Dear colleague,

Your question was which of C₆H₆ and C₆D₆ has the higher vapour pressure. I answer it for a model, because one tempting slip reverses the sign.

**Conventions and model**

The effect is $\ln(P_H/P_D)$, and it is inverse when negative. Let $Q$ be the partition function per molecule and $f$ the ratio $Q_D/Q_H$ divided by its classical value. The premises are:

- The potential is independent of nuclear mass (Born–Oppenheimer), and nuclear exchange is left out. Spin and symmetry factors then cancel between phases.
- The vapour is ideal. The condensed phase has the same molecular volume $v$ for both isotopologues, and $Pv$ is dropped from its chemical potential.

Equal chemical potentials then give
$$\ln\frac{P_H}{P_D}=\ln f_{\rm cond}-\ln f_{\rm gas}.$$

The masses are 1.008 amu (H), 2.014 amu (D) and 12 amu (C), and the temperature is 300 K. In the condensed phase the centre of mass of C₆H₆ vibrates harmonically in three directions at an assumed 100 cm⁻¹. Six independent C–H pair stretches have an assumed 3000 cm⁻¹ in the gas, lowered by an assumed 3 cm⁻¹ on condensation. Force constants are the same for H and D. All other motions are assumed to contribute equally in both phases.

**Wrong attempt (its first line is false, and so is its answer)**

"Since kinetic energy scales as $1/m$, $\partial F/\partial m=-\langle K_{\rm tot}\rangle/m$. A harmonic mode with $u=\hbar\omega/kT$ has the kinetic excess over its classical value
$$g(u)=\frac{\langle K\rangle}{kT}-\frac12=\frac u4\coth\frac u2-\frac12 .$$
With $u_t$ for the cage and $u_c,u_g$ for the stretch in the condensed phase and the gas,
$$\ln\frac{P_H}{P_D}=\int_{m_H}^{m_D}\left[3g(u_t)+6g(u_c)-6g(u_g)\right]\frac{dm}{m}.$$
This gives 0.00635: a normal effect."

**The symptom**

The same model can be evaluated from its energy levels, with no kinetic energy at all. A harmonic mode has $Q=1/[2\sinh(u/2)]$ and classically $1/u$, so it contributes $L(u_H)-L(u_D)$ to $\ln f$, where $L(u)=\ln[\sinh(u/2)/(u/2)]$. Summing the modes gives −0.00941. The sign is opposite.

**The faulty line**

It is the first one. Consider a vibration in which only carbon moves. Its levels do not contain $m$, so its free energy has zero derivative, yet the line assigns it $-\langle K\rangle/m$. The variable $m$ is the mass of the substituted atoms, and it divides their momenta alone.

**The mended derivation**

At fixed temperature and volume, $F=-kT\ln{\rm Tr}\,e^{-H/kT}$ gives $\partial F/\partial m=\langle\partial H/\partial m\rangle$. The mass $m$ enters $H$ through $K_s=\sum_{i\in s}p_i^2/2m$, summed over the $n$ substituted atoms. Hence
$$\frac{\partial F}{\partial m}=-\frac{\langle K_s\rangle}{m},\qquad
\ln f=\int_{m_H}^{m_D}\left(\frac{\langle K_s\rangle}{kT}-\frac{3n}{2}\right)\frac{dm}{m}.$$
No harmonic assumption was used, so anharmonicity is included.

For the model we need the hydrogen share of each mode's kinetic energy:

- Cage motion: all atoms share one velocity, so the share is $m/(m+m_C)$.
- Pair stretch: hydrogen moves with the fraction $m_C/(m+m_C)$ of the relative velocity, and its energy share is also $m_C/(m+m_C)$.

Therefore
$$\ln\frac{P_H}{P_D}=\int_{m_H}^{m_D}\frac{3m\,g(u_t)+6m_C\,[g(u_c)-g(u_g)]}{m+m_C}\,\frac{dm}{m}.$$
This gives −0.00941, in agreement with the levels. The model's effect is inverse.

Now expand $L\simeq u^2/24$ for the cage, and take $L\simeq u/2-\ln u$ for the stretches, whose logarithms cancel between phases. The result is $A/T^2-B/T$, with
$$A=\frac{\theta_t^2}{8}\left(1-\frac{m_H+m_C}{m_D+m_C}\right),\qquad
B=3(\theta_g-\theta_c)\left(1-\sqrt{\frac{\mu_H}{\mu_D}}\right).$$
Here $\theta=\hbar\omega/k$ refers to C₆H₆ and $\mu$ is the reduced mass of a pair. The model has $A=$ 186 K² and $B=$ 3.44 K.

The inverse effect turns normal on cooling, where the cage term overtakes the stretch term. The curves give the model's $\ln(P_H/P_D)$ against temperature, from the energy levels and from the expansion, with the cage wavenumber fixed at 100 cm⁻¹, the gas stretches at 3000 cm⁻¹ and their lowering at 3 cm⁻¹. The two agree closely at high temperature, but the expansion puts the change of sign at 54 K, somewhat above that from the levels.

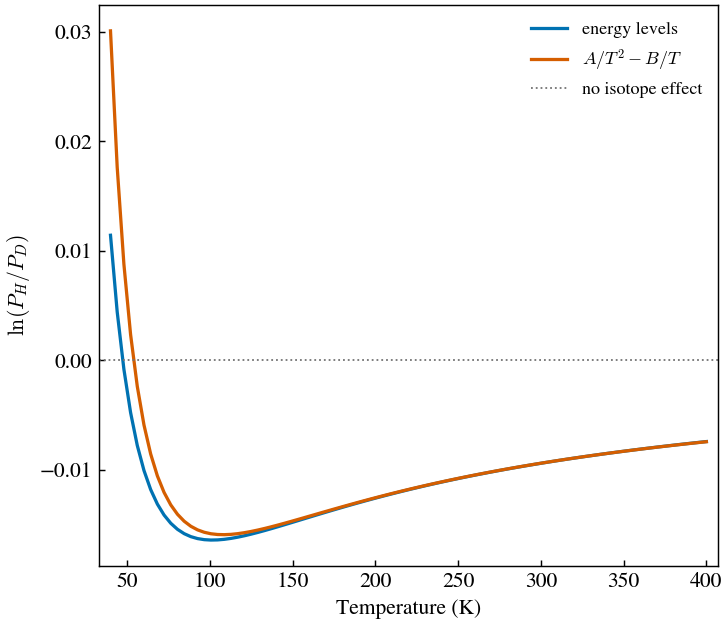

The same expansion serves a monatomic Debye solid under its ideal monatomic vapour, where $\ln f_{\rm gas}=0$. Averaging $u^2/24$ over the Debye spectrum gives, to leading order in $\theta_D/T$,
$$\ln\frac{P_{\rm light}}{P_{\rm heavy}}=\frac{3}{40}\,\frac{\theta_{D,\rm light}^2-\theta_{D,\rm heavy}^2}{T^2}.$$

**Size of the error**

| | Wrong | Mended |
|---|---|---|
| Cage term | 0.0192 | 0.00206 |
| Stretch term | −0.0128 | −0.0115 |
| $\ln(P_H/P_D)$ | 0.00635 | −0.00941 |
| $P_D/P_H$ | 0.9937 | 1.0095 |

The slip shifts the logarithm by 0.0158, more than the magnitude of the effect itself. Most of the shift comes from the cage, where the carbon kinetic energy was counted as hydrogen's.